# Bypass floor and its lowering by remixed plasma stages

## The stream and its bookkeeping

**Beside "the gas passes the torch".** A nitrogen stream carries NF₃, evenly mixed, to a nitrogen torch. A fraction $1-f$ of the stream goes through the hot core. The fraction $f$ stays in the cold swirl layer around it, takes up no energy and loses no NF₃. All nitrogen is counted in the stream, and none is added later.

**Beside "specific input energy".** $Q$ is the volume flow of the whole stream, referred to one fixed temperature and pressure and taken as constant along the line. $P$ is the total power taken up by the gas, summed over all stages, and $\mathrm{SIE}=P/Q$. Survival $S$ is the NF₃ flow at the outlet divided by that at the inlet. The energy density $\beta$ lowers the NF₃ content of core gas by a factor $e$. It refers to core gas, not to the whole stream.

**Beside the numbers.** The model system has $Q=$ 2000 cm³/s, of which 20 cm³/s is NF₃. The bypass fraction $f=$ 0.05 and the energy density $\beta=$ 1 J/cm³ are assumed, and both are held fixed when the power changes. The target is a survival $S_*=$ 0.01. All results below belong to this model.

## Wrong attempt: more power in one stage

*The following four lines lead to a wrong answer.*

One stage runs at $P_a=$ 6 kW, and its outlet shows a survival $S_a=$ 0.0904. This is the reading that the model produces.

**W1.** Plasma removal is exponential in energy, so
$$S=\exp\!\left(-\frac{\mathrm{SIE}}{\beta_\mathrm{fit}}\right).$$

**W2.** The reading fixes the constant:
$$\beta_\mathrm{fit}=\frac{P_a/Q}{\ln(1/S_a)},$$
which is 1.25 J/cm³.

**W3.** The target then calls for the power
$$P_b=P_a\,\frac{\ln S_*}{\ln S_a},$$
which is 11.5 kW.

**W4.** Wrong answer: one stage at 11.5 kW brings the survival down to 0.01.

## The symptom

**Beside W4.** At $P_b$ the outlet shows a survival $S_b=$ 0.0522, not 0.01. Put into W2, this second reading gives $\beta_\mathrm{fit}=$ 1.95 J/cm³ in place of 1.25 J/cm³. A quantity introduced as a constant has moved with the power.

**Beside the wish to repeat W3.** A second round asks for 17.9 kW and yields a survival of 0.0501. The rounds don't end. Every reading satisfies $f<S<1$, hence $\ln(1/S)<\ln(1/f)$, and each round multiplies the power by more than
$$\frac{\ln S_*}{\ln f},$$
which is 1.54 here. The power grows without bound while the survival stays above $f$.

## The faulty line

**Beside W1.** The fault is here; W2 and W3 are correct algebra applied to it. W1 puts the whole stream under one exponential, as if every portion of gas received the energy $\mathrm{SIE}$. Let $P\to\infty$: W1 predicts no NF₃ at the outlet, although the cold layer still delivers the fraction $f$ untouched. The exponential belongs to the core gas, and the layer has to be added to it.

## The mended derivation

**M1. Beside "the core decays exponentially".** Let $\varepsilon$ be the energy taken up per volume of core gas and $c$ its NF₃ content. The premise is $dc/d\varepsilon=-c/\beta$, with equal $\varepsilon$ for all core gas and no NF₃ formed again. Integration gives $c=c_0e^{-\varepsilon/\beta}$.

**M2. Beside the factor $1-f$ in the exponent.** Each of $N$ equal stages receives the power $P/N$. All of it enters the core flow $(1-f)Q$, so
$$\varepsilon=\frac{P/N}{(1-f)Q}=\frac{\mathrm{SIE}}{(1-f)N}.$$
The core gas thus gets more energy per volume than the stream average, because the layer takes none.

**M3. Beside the survival of one stage.** The inlet is evenly mixed, so core and layer carry NF₃ in the proportion $1-f$ to $f$. With $y=\mathrm{SIE}/(N\beta)$ the survival of one stage is
$$s(y)=f+(1-f)\,e^{-y/(1-f)}.$$

**M4. Beside the power $N$.** Full remixing after a stage makes the content even again. The next stage therefore meets the same proportion $1-f$ to $f$ and multiplies the NF₃ flow by the same $s$. With $x=\mathrm{SIE}/\beta$,
$$S_N=\left[f+(1-f)\exp\!\left(-\frac{x}{(1-f)N}\right)\right]^N .$$

**M5. Beside "with remixing".** Leave the remixing out, so that the same gas stays in the layer throughout. The core gas then collects $N$ portions of energy, and its exponentials multiply to $e^{-x/(1-f)}$. The survival is
$$f+(1-f)\,e^{-x/(1-f)}=S_1,$$
whatever $N$ is. Dividing the torch into stages without remixing gains nothing.

**M6. Beside "the floor is $f^N$".** The binomial theorem sorts the NF₃ by the number $k$ of cores it has entered:
$$S_N=\sum_{k=0}^{N}\binom{N}{k}f^{N-k}(1-f)^k\exp\!\left(-\frac{kx}{(1-f)N}\right).$$
The term $k=0$ is $f^N$: NF₃ that was in the cold layer at every stage. It contains no energy, so no power reduces it. The other terms are positive for finite $x$ and vanish as $x\to\infty$. Hence $S_N>f^N$ at finite power, and $f^N$ is the greatest lower bound at fixed $N$.

**M7. Beside "many stages at fixed total energy".** The energy received, in units of $\beta$, is $kx/[(1-f)N]$. Over the binomial weights $\binom{N}{k}f^{N-k}(1-f)^k$ its mean is $x$ for every $N$, and its variance is
$$\frac{f}{1-f}\,\frac{x^2}{N}.$$
More stages leave the mean alone and narrow the spread. The logarithm of the survival shows the effect. Set $g(y)=\ln s(y)$; then $g(0)=0$, $g'(0)=-1$ and $g''(0)=f/(1-f)$, so at fixed $x$
$$\ln S_N=N\,g\!\left(\frac{x}{N}\right)=-x+\frac{f}{1-f}\,\frac{x^2}{2N}+O\!\left(\frac1{N^2}\right).$$
Therefore $S_N\to e^{-x}=e^{-\mathrm{SIE}/\beta}$ as $N\to\infty$.

**M8. Beside "each added stage helps".** A limit alone doesn't show that the approach is steady. Let
$$w=\frac{(1-f)e^{-y/(1-f)}}{s(y)}$$
be the share of a stage's surviving NF₃ that came through the core. Differentiation gives
$$g'(y)=-\frac{w}{1-f},\qquad g''(y)=\frac{w(1-w)}{(1-f)^2}>0\quad(0<f<1).$$
So $g'$ rises with $y$. The ratio $g(y)/y$ is the mean of $g'$ between $0$ and $y$, and it rises too. Now write $\ln S_N=x\,g(y)/y$ with $y=x/N$. A larger $N$ means a smaller $y$, hence a smaller $S_N$. At fixed $x>0$ the survival falls with every added stage and stays above $e^{-x}$.

**M9. Beside the drifting constant of W2.** For one stage, W2 amounts to $\beta_\mathrm{fit}=-\beta x/g(x)$. Since $g(x)/x$ rises from $-1$ towards $0$, $\beta_\mathrm{fit}$ starts at $\beta$ and grows with the power. With $f=0$ one has $g(x)=-x$, and $\beta_\mathrm{fit}$ stays at $\beta$. In this model the drift therefore comes from the bypass.

**M10. Beside "choose the number of stages".** Solving $S_N=S_*$ for the total power gives
$$P_N=-N(1-f)\,Q\beta\,\ln\frac{S_*^{1/N}-f}{1-f},\qquad N>\frac{\ln S_*}{\ln f}.$$
The condition keeps the argument of the logarithm positive; it says that the floor $f^N$ lies below the target. Its right-hand side is the factor that drove the endless rounds of W3. Here it equals 1.54, so one stage can't reach the target and two can. By M8 the required power falls as stages are added, towards $Q\beta\ln(1/S_*)$.

How many remixed stages does the target need, and at what total power? The survival $S_N$ is plotted against the total power $P$ for one, two and four stages and for the limit $N\to\infty$, with $f=$ 0.05, $\beta=$ 1 J/cm³ and $Q=$ 2000 cm³/s held fixed. The curve for one stage levels off above the target line, while the others cross it, at a lower power the more stages there are.

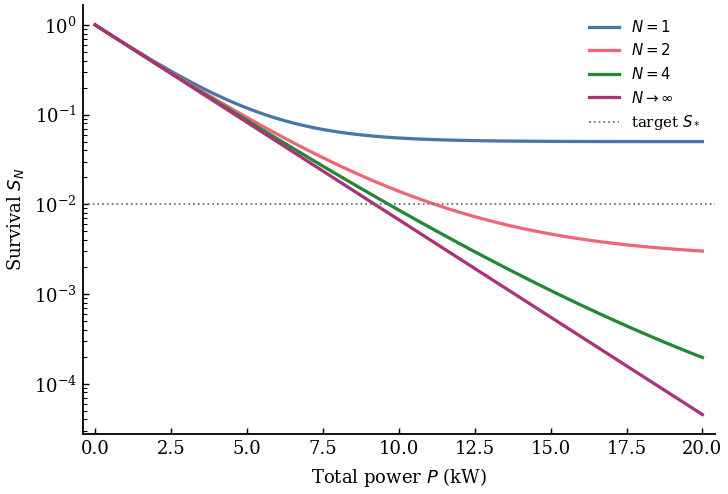

## The size of the error

**Beside the answer W4.** The single stage at $P_b$ was credited with a survival of 0.01 and has 0.0522. The NF₃ leaving it is 1.04 cm³/s instead of 0.200 cm³/s, larger by a factor of 5.22. Of the surviving fraction, 0.05 is the floor, and the remaining 0.00224 is all that further power could still remove.

**Beside the same power, divided.** The table keeps the total power at $P_b=$ 11.5 kW in its third column and remixes fully between stages. The last column gives the total power that meets the target.

| Stages $N$ | Floor $f^N$ | Survival at total power $P_b$ | Total power for $S_*$ (kW) |
|---|---|---|---|
| 1 | 0.05 | 0.0522 | none suffices |
| 2 | 0.00250 | 0.00924 | 11.2 |
| 3 | 1.25 × 10⁻⁴ | 0.00549 | 9.96 |
| 4 | 6.25 × 10⁻⁶ | 0.00452 | 9.67 |
| $\to\infty$ | 0 | 0.00319 | 9.21 |

**Beside the second row.** Two stages of 5.75 kW each, with remixing between them, meet the target that one stage of 11.5 kW misses. The total power is the same. What changes is that NF₃ from the first cold layer gets a second chance to enter a core.